\section*{Appendix: Closure of the density-matrix hierarchy for noninteracting devices}

\subsection*{Model, conventions and statement}

A device with single-particle Hamiltonian matrix $h(t)$ is coupled to leads $\alpha$ without interactions:
\begin{equation}
H=\sum_{ij}h_{ij}d_i^\dagger d_j+\sum_{\alpha k}[\varepsilon_{\alpha k}+\Delta_\alpha(t)]c_{\alpha k}^\dagger c_{\alpha k}+\sum_{\alpha k i}\left(V_{\alpha k,i}\,c_{\alpha k}^\dagger d_i+\mathrm{h.c.}\right).
\label{H}
\end{equation}
The one-particle density matrix is $\sigma_{ij}=\langle d_j^\dagger d_i\rangle$. For a resonant level all device matrices are numbers. The coupling starts at $t_0$, when device and leads are uncorrelated and each lead is in equilibrium at temperature $T$ and chemical potential $\mu_\alpha$. The lead levels form a continuum with
\begin{equation}
2\pi\sum_k V^*_{\alpha k,i}V_{\alpha k,j}\,\delta(\varepsilon-\varepsilon_{\alpha k})=\Gamma_{\alpha,ij}L_\alpha(\varepsilon),\qquad L_\alpha(\varepsilon)=\frac{W^2}{(\varepsilon-\mu_\alpha)^2+W^2},
\label{lor}
\end{equation}
so that $W$ is the half width at half maximum and $\Gamma_\alpha$ is a constant Hermitian matrix.

With $x=(\varepsilon-\mu_\alpha)/kT$ and $\nu_p=(2p-1)\pi$, the Mittag-Leffler expansion of the Fermi function and its truncation to $N$ pairs of Matsubara poles are
\begin{equation}
f(x)=\frac12-\sum_{p=1}^{\infty}\frac{2x}{x^2+\nu_p^2},\qquad f_N(x)=\frac12-\sum_{p=1}^{N}\frac{2x}{x^2+\nu_p^2}.
\label{fN}
\end{equation}
The omitted terms all have the sign of $x$, so $f_N$ lies between $f$ and $1/2$ and is an admissible occupation. Below, the leads are filled according to $f_N$, and $W\neq\nu_pkT$ for every retained $p$.

Let $w_0=W$, $w_p=\nu_pkT$ for $p\ge1$, and $z_{\alpha p}(t)=\mu_\alpha+\Delta_\alpha(t)-iw_p$. The coefficients are
\begin{equation}
\begin{aligned}
b_{\alpha0}&=\tfrac12\Gamma_\alpha W, & a_{\alpha0}&=\tfrac12\Gamma_\alpha W f_N(-iW/kT),\\
b_{\alpha p}&=0, & a_{\alpha p}&=\frac{ikT\,\Gamma_\alpha W^2}{W^2-w_p^2}\qquad(p\ge1).
\end{aligned}
\label{coef}
\end{equation}
The result has two parts. First, $\sigma$ obeys the closed system
\begin{align}
i\hbar\dot\sigma&=[h,\sigma]+\sum_{\alpha p}(Q_{\alpha p}-Q_{\alpha p}^\dagger),\label{t0}\\
i\hbar\dot Q_{\alpha p}&=z_{\alpha p}Q_{\alpha p}-Q_{\alpha p}h+b_{\alpha p}\sigma-a_{\alpha p}-\sum_{\alpha'p'}\Omega_{\alpha p,\alpha'p'},\label{t1}\\
i\hbar\dot\Omega_{\alpha p,\alpha'p'}&=(z_{\alpha p}-z^*_{\alpha'p'})\Omega_{\alpha p,\alpha'p'}+b_{\alpha p}Q^\dagger_{\alpha'p'}-Q_{\alpha p}b^\dagger_{\alpha'p'},\label{t2}
\end{align}
with $Q=\Omega=0$ at $t_0$. No third tier appears. For $W\to\infty$ the system closes at the first tier, with one matrix $Q_{\alpha p}$ per lead and per retained pole in the lower half-plane:
\begin{align}
i\hbar\dot\sigma&=[h,\sigma]-\tfrac i2(\Gamma\sigma+\sigma\Gamma)+\tfrac i2\Gamma+\sum_{\alpha,p\ge1}(Q_{\alpha p}-Q_{\alpha p}^\dagger),\label{wb0}\\
i\hbar\dot Q_{\alpha p}&=z_{\alpha p}Q_{\alpha p}-Q_{\alpha p}\left(h+\tfrac i2\Gamma\right)-ikT\,\Gamma_\alpha,\qquad \Gamma=\sum_\alpha\Gamma_\alpha.\label{wb1}
\end{align}
Second, for fixed $x$ and large $N$,
\begin{equation}
R_N(x)\equiv f_N(x)-f(x)\simeq\frac{x}{2\pi^2N},\qquad |R_N(x)|\le\frac{|x|}{2\pi^2N}\ \text{ for all }x.
\label{err}
\end{equation}

\subsection*{Route I: equations of motion in time}

\paragraph{Lead correlations.} Define $X_{\alpha,i}=\sum_kV^*_{\alpha k,i}c_{\alpha k}$. The Heisenberg equation is $i\hbar\dot d=hd+\sum_\alpha X_\alpha$. Integrating the equation for $c_{\alpha k}$ gives
\begin{equation}
X_\alpha(t)=\eta_\alpha(t)-\frac i\hbar\int_{t_0}^t ds\,K_\alpha(t,s)\,d(s),
\label{X}
\end{equation}
where $\eta_\alpha$ is the freely evolving field of the lead. Its correlation function $C_{\alpha,ij}(t,s)=\langle\eta^\dagger_{\alpha,j}(s)\eta_{\alpha,i}(t)\rangle$ is
\begin{equation}
C_\alpha(t,s)=\int\frac{d\varepsilon}{2\pi}\,\Gamma_\alpha L_\alpha f_N\,\exp\left\{-\frac i\hbar\int_s^t[\varepsilon+\Delta_\alpha(\tau)]d\tau\right\},
\label{C}
\end{equation}
and $K_\alpha$ is the same integral without $f_N$. For $t>s$ the contour closes in the lower half-plane. The pole of $L_\alpha$ at $\mu_\alpha-iW$ and the poles of $f_N$ at $\mu_\alpha-iw_p$, with residue $-kT$, give
\begin{equation}
C_\alpha=\sum_pa_{\alpha p}E_{\alpha p}(t,s),\quad K_\alpha=\sum_pb_{\alpha p}E_{\alpha p}(t,s),\quad E_{\alpha p}=\exp\left(-\frac i\hbar\int_s^tz_{\alpha p}d\tau\right).
\label{exp}
\end{equation}

\paragraph{First tier.} Let $u(t,s)$, with $u(s,s)=1$, be the propagator of the linear equation for $d$ without $\eta$. Then $d(t)=u(t,t_0)d(t_0)-(i/\hbar)\sum_\alpha\int_{t_0}^tu(t,s)\eta_\alpha(s)ds$. Let $g_{ij}(s,t)=\langle d_j^\dagger(t)d_i(s)\rangle$, so that $g(s,t)^\dagger=g(t,s)$. The Heisenberg equation gives $i\hbar\dot\sigma=[h,\sigma]+\sum_\alpha(Q_\alpha-Q_\alpha^\dagger)$ with $Q_{\alpha,ij}=\langle d_j^\dagger X_{\alpha,i}\rangle$. Inserting \eqref{X} and the solution for $d$ yields $Q_\alpha=\sum_pQ_{\alpha p}$,
\begin{equation}
Q_{\alpha p}=\frac i\hbar\int_{t_0}^tds\,E_{\alpha p}(t,s)F_{\alpha p}(s,t),\qquad F_{\alpha p}(s,t)=a_{\alpha p}u^\dagger(t,s)-b_{\alpha p}g(s,t).
\label{Q}
\end{equation}
This proves \eqref{t0}. In the derivative of \eqref{Q}, the exponential contributes $z_{\alpha p}Q_{\alpha p}$ and the upper limit contributes $-F_{\alpha p}(t,t)=b_{\alpha p}\sigma-a_{\alpha p}$.

\paragraph{Second tier.} The derivative of $F$ follows from
\begin{align}
i\hbar\,\partial_tu^\dagger(t,s)&=-u^\dagger(t,s)h-\frac i\hbar\sum_{\alpha'}\int_s^tdt'\,u^\dagger(t',s)K^\dagger_{\alpha'}(t,t'),\\
i\hbar\,\partial_tg(s,t)&=-g(s,t)h-\frac i\hbar\sum_{\alpha'}\left[\int_{t_0}^tdt'\,g(s,t')K^\dagger_{\alpha'}(t,t')-\int_{t_0}^sdt'\,u(s,t')C^\dagger_{\alpha'}(t,t')\right].
\end{align}
The last integral is the correlation of $\eta^\dagger_{\alpha'}(t)$ with $d(s)$. With \eqref{exp}, $i\hbar\,\partial_tF_{\alpha p}=-F_{\alpha p}h-\sum_{\alpha'p'}B_{\alpha p,\alpha'p'}$, where, with primes marking the index pair $\alpha'p'$,
\begin{equation}
\begin{aligned}
B(s,t)={}&\frac i\hbar\,a\int_s^tdt'\,E'^*(t,t')u^\dagger(t',s)b'^\dagger\\
&-\frac i\hbar\,b\left[\int_{t_0}^tdt'\,E'^*(t,t')g(s,t')b'^\dagger-\int_{t_0}^sdt'\,E'^*(t,t')u(s,t')a'^\dagger\right].
\end{aligned}
\label{B}
\end{equation}
Setting $\Omega=(i/\hbar)\int_{t_0}^tds\,E(t,s)B(s,t)$ gives \eqref{t1}.

Three contributions make up $i\hbar\dot\Omega$. The exponentials $E$ and $E'^*$ give $(z-z'^*)\Omega$. The upper limit $s=t$ gives $-B(t,t)$, and comparison of \eqref{B} with the adjoint of \eqref{Q} shows $B(t,t)=-b\,Q'^\dagger$. The upper limits $t'=t$ inside $B$ give $-F(s,t)b'^\dagger$, which integrates to $-Q\,b'^\dagger$. Their sum is \eqref{t2}, and it contains nothing beyond $\Omega$ and $Q$.

\paragraph{Wide band.} For $W\to\infty$, $\tfrac12We^{-W\tau/\hbar}$ has the integral $\hbar/2$ over $\tau>0$ and concentrates at $\tau=0$. Hence $X_\alpha=\eta_\alpha-\tfrac i2\Gamma_\alpha d$, and $i\hbar\,\partial_tu=(h-\tfrac i2\Gamma)u$. Since $f_N(-iW/kT)\to\tfrac12$, the $p=0$ part of $C_\alpha$ contributes $\tfrac i4\Gamma_\alpha$ to $Q_\alpha$. Thus
\begin{equation}
Q_\alpha=-\tfrac i2\Gamma_\alpha\left(\sigma-\tfrac12\right)+\sum_{p\ge1}Q_{\alpha p},\qquad Q_{\alpha p}=\frac i\hbar\int_{t_0}^tds\,E_{\alpha p}\,a_{\alpha p}u^\dagger(t,s),
\end{equation}
with $a_{\alpha p}=ikT\Gamma_\alpha$. Differentiation gives \eqref{wb0} and \eqref{wb1}.

\paragraph{Truncation error.} Each omitted term is a sine transform of an omitted exponential, $2x/(x^2+\nu_p^2)=2\int_0^\infty e^{-\nu_p\tau}\sin(x\tau)\,d\tau$. Summing the geometric series over $p>N$ gives
\begin{equation}
R_N(x)=\int_0^\infty d\tau\,\frac{e^{-2\pi N\tau}\sin(x\tau)}{\sinh(\pi\tau)}.
\label{time}
\end{equation}
Because $|\sin(x\tau)|\le|x|\tau$ and $\sinh(\pi\tau)\ge\pi\tau$, the modulus is at most $(|x|/\pi)\int_0^\infty e^{-2\pi N\tau}d\tau=|x|/(2\pi^2N)$. With $s=2\pi N\tau$, the factor multiplying $e^{-s}$ in $N R_N$ tends to $x/(2\pi^2)$ and stays bounded, so dominated convergence gives $N R_N\to x/(2\pi^2)$. This is \eqref{err}.

\subsection*{Route II: total density matrix and residues in energy}

\paragraph{Energy-resolved equations.} The one-particle density matrix of device plus leads obeys the von Neumann equation with the single-particle matrix of \eqref{H}. Let $V_{\alpha k}$ be the row of couplings. The equations and initial values are consistent with the forms
\begin{equation}
\rho_{\alpha k,D}=V_{\alpha k}\,\varphi_\alpha(\varepsilon_{\alpha k}),\qquad
\rho_{\alpha k,\alpha'k'}=f_N\delta_{\alpha\alpha'}\delta_{kk'}+V_{\alpha k}\,\chi_{\alpha\alpha'}(\varepsilon_{\alpha k},\varepsilon_{\alpha'k'})V^\dagger_{\alpha'k'},
\end{equation}
where $D$ denotes the device and $\varphi=\chi=0$ at $t_0$. The blocks of the commutator give
\begin{align}
i\hbar\dot\varphi_\alpha(\varepsilon)&=(\varepsilon+\Delta_\alpha)\varphi_\alpha-\varphi_\alpha h+\sigma-f_N-\sum_{\alpha'}\int\frac{d\varepsilon'}{2\pi}\chi_{\alpha\alpha'}(\varepsilon,\varepsilon')\Gamma_{\alpha'}L_{\alpha'}(\varepsilon'),\label{phi}\\
i\hbar\dot\chi_{\alpha\alpha'}(\varepsilon,\varepsilon')&=(\varepsilon+\Delta_\alpha-\varepsilon'-\Delta_{\alpha'})\chi_{\alpha\alpha'}+\varphi^\dagger_{\alpha'}(\varepsilon')-\varphi_\alpha(\varepsilon),\label{chi}
\end{align}
and $i\hbar\dot\sigma=[h,\sigma]+\sum_\alpha(Q_\alpha-Q_\alpha^\dagger)$ with $Q_\alpha=\int\frac{d\varepsilon}{2\pi}\Gamma_\alpha L_\alpha\varphi_\alpha$.

\paragraph{Reduction to poles.} Integrating \eqref{chi} in time and inserting it into \eqref{phi} leaves a linear Volterra equation for $\varphi_\alpha(\varepsilon,t)$. Its kernels depend on $\varepsilon$ through $e^{-i\varepsilon(t-s)/\hbar}$, which is entire and bounded in the lower half-plane. Its source is linear in $f_N(\varepsilon)$. Hence $\varphi_\alpha$ has the form $A(\varepsilon,t)+B(\varepsilon,t)f_N(\varepsilon)$, with $A$ and $B$ entire and bounded there at finite times. For functions $F$ of this form, define
\begin{equation}
P_{\alpha0}[F]=\tfrac12\Gamma_\alpha W\,F(\mu_\alpha-iW),\qquad P_{\alpha p}[F]=-i\,\Gamma_\alpha L_\alpha(\mu_\alpha-iw_p)\operatorname*{Res}_{\varepsilon=\mu_\alpha-iw_p}F\quad(p\ge1).
\end{equation}
Since $L_\alpha$ falls as $\varepsilon^{-2}$, closing the contour below gives $\int\frac{d\varepsilon}{2\pi}\Gamma_\alpha L_\alpha F=\sum_pP_{\alpha p}[F]$. The poles are simple, so
\begin{equation}
P_{\alpha p}[1]=b_{\alpha p},\qquad P_{\alpha p}[f_N]=a_{\alpha p},\qquad P_{\alpha p}[\varepsilon F]=(\mu_\alpha-iw_p)P_{\alpha p}[F].
\label{rules}
\end{equation}
For $\varepsilon'$, where the exponentials are bounded in the upper half-plane, the adjoint operations $\bar P_{\alpha'p'}$ act at the conjugate poles, with their matrices on the right.

Set $Q_{\alpha p}=P_{\alpha p}[\varphi_\alpha]$ and $\Omega_{\alpha p,\alpha'p'}=P_{\alpha p}\bar P_{\alpha'p'}[\chi_{\alpha\alpha'}]$. Applying $P_{\alpha p}$ to \eqref{phi} gives \eqref{t1}. Applying both operations to \eqref{chi} gives \eqref{t2}, because $\bar P_{\alpha'p'}[\varphi^\dagger_{\alpha'}]=Q^\dagger_{\alpha'p'}$ and $\bar P_{\alpha'p'}[1]=b^\dagger_{\alpha'p'}$. Closure is thus inherited from the two lead indices of the total density matrix.

\paragraph{Wide band.} If $p,p'\ge1$, both sources in \eqref{t2} vanish and $\Omega_{\alpha p,\alpha'p'}=0$. The remaining $\Omega$ and $Q_{\alpha0}$ relax at rates $W/\hbar$ or $2W/\hbar$ in the limit. By Tikhonov's theorem they follow the slow variables for $t>t_0$ as $W\to\infty$. Balancing the terms proportional to $W$ gives
\begin{equation}
Q_{\alpha0}\to-\tfrac i2\Gamma_\alpha\left(\sigma-\tfrac12\right),\qquad \Omega_{\alpha p,\alpha'0}\to\tfrac i2Q_{\alpha p}\Gamma_{\alpha'}\quad(p\ge1).
\end{equation}
Insertion into \eqref{t0} and \eqref{t1} gives \eqref{wb0} and \eqref{wb1}.

\paragraph{Truncation error.} Take $x>0$; $R_N$ is odd. Dropping $x^2$ from the denominators and using $(2p-1)^2>(2p-1)^2-1=4p(p-1)$,
\begin{equation}
R_N=\sum_{p>N}\frac{2x}{x^2+\nu_p^2}<\frac{2x}{\pi^2}\sum_{p>N}\frac1{4p(p-1)}=\frac{x}{2\pi^2N},
\end{equation}
where the last sum telescopes to $1/(4N)$. The terms decrease with $p$, so an integral from $N+1$ bounds the sum from below:
\begin{equation}
R_N\ge\int_{N+1}^\infty\frac{2x\,dp}{x^2+(2p-1)^2\pi^2}=\frac1\pi\arctan\frac{x}{(2N+1)\pi}.
\end{equation}
Multiplied by $N$, both bounds tend to $x/(2\pi^2)$, which gives \eqref{err}.

\subsection*{Resonant level between Lorentzian leads}

Take $T=$ 300 K, $W=$ 1 eV and $N=$ 20. The model further assumes $\Gamma_L=\Gamma_R=$ 0.05 eV, a level at $\varepsilon_0=$ 0.05 eV, $\mu_L=\mu_R=0$ and constant shifts $\Delta_L=-\Delta_R=$ 0.1 eV. There are 42 first-tier numbers and 164 second-tier numbers that need not vanish.

In the stationary state \eqref{t2} is algebraic. With
\begin{equation}
G(z)=\left[z-\varepsilon_0-\sum_\alpha\frac{b_{\alpha0}}{z-z^*_{\alpha0}}\right]^{-1},
\end{equation}
equations \eqref{t0} and \eqref{t1} become $\sum_{\alpha p}\operatorname{Im}Q_{\alpha p}=0$, $Q_{\alpha p}=a_{\alpha p}G(z_{\alpha p})$ for $p\ge1$, and
\begin{equation}
\frac{Q_{\alpha0}}{G(z_{\alpha0})}+b_{\alpha0}\left[\sigma+\sum_{\alpha'p'}\frac{Q^*_{\alpha'p'}}{z_{\alpha0}-z^*_{\alpha'p'}}\right]=a_{\alpha0}.
\end{equation}
The solution is $\sigma=$ 0.4074. The electron flow from the left lead, $2\operatorname{Im}\sum_pQ_{Lp}/\hbar$, times the elementary charge is 3.51 × 10⁻⁶ A.

The Keldysh formula gives the same occupation as $\sum_\alpha\int\frac{d\varepsilon}{2\pi}\Gamma_\alpha L_\alpha(\varepsilon-\Delta_\alpha)f_N|G(\varepsilon)|^2$, where $f_N$ has the argument $(\varepsilon-\mu_\alpha-\Delta_\alpha)/kT$. Replacing $f_N$ by $f$ gives 0.4026, so truncation changes the occupation by 0.00479.

Relative to the right lead the level has $x=$ 5.80. There $R_N=$ 0.0147, while $x/(2\pi^2N)=$ 0.0147. The error exceeds the Fermi function itself, which is 0.00301. By the bound in \eqref{err}, $N\ge|x|/(2\pi^2\delta)$ ensures an error of at most $\delta$. For $\delta=$ 0.001 at this $x$, $N=$ 294 suffices.

$x$ is varied at fixed $N=$ 20 in the plot of the truncation error $R_N(x)$ and its bound $x/(2\pi^2N)$. The two nearly coincide at the level's position relative to the right lead, marked by the vertical line. At large $x$ the error falls below the bound and levels off towards $1/2$.

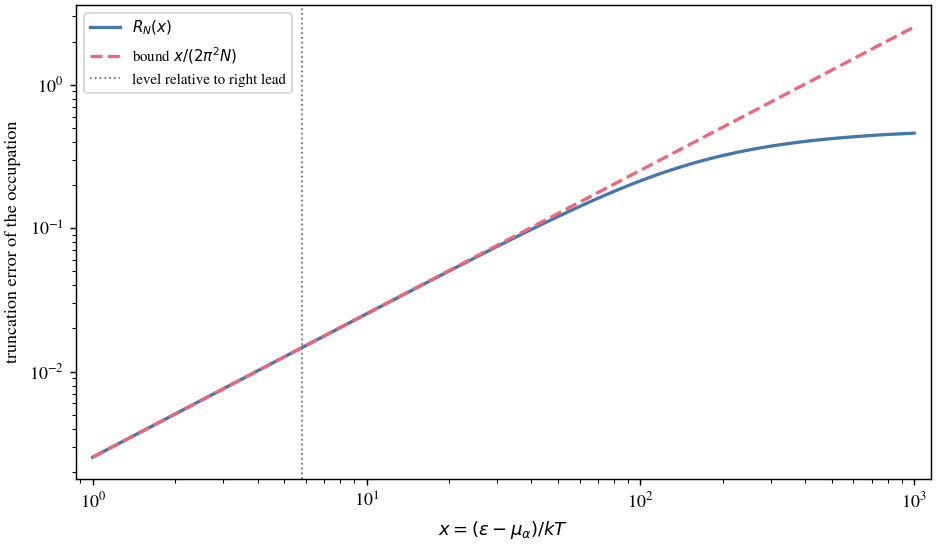

In the wide-band limit the stationary solution of \eqref{wb0} and \eqref{wb1} is
\begin{equation}
\sigma=\frac12+\frac2\Gamma\sum_{\alpha,p\ge1}\operatorname{Im}\frac{ikT\,\Gamma_\alpha}{z_{\alpha p}-\varepsilon_0-i\Gamma/2},
\end{equation}
which equals 0.4126 for the same remaining parameters.

\subsection*{What each route assumes}

Both routes assume a quadratic Hamiltonian, uncorrelated device and leads at $t_0$, a shift $\Delta_\alpha(t)$ common to all levels of a lead, and the pole expansion \eqref{fN}. The hierarchy is then closed without approximation for leads filled by $f_N$, and \eqref{err} measures the change from $f$.

Route I assumes that $C_\alpha$ and $K_\alpha$ are finite sums of exponentials for $t>s$. Its closure argument does not use the particular values \eqref{coef}, so it holds for other coefficients and exponents as well. The wide-band step takes the singular kernel as the limit of a one-sided exponential. The error estimate interchanges sum and integral, which absolute convergence permits.

Route II assumes the Lorentzian \eqref{lor}, whose decay closes the contours, and simple, distinct poles, which give \eqref{rules}. It needs the continuation of $\varphi_\alpha$ and $\chi_{\alpha\alpha'}$ to complex energies at finite times. The wide-band step assumes fixed $N$, fixed $\Gamma_\alpha$ and $t>t_0$. The error estimate uses the positivity and monotonicity of the omitted terms for $x>0$.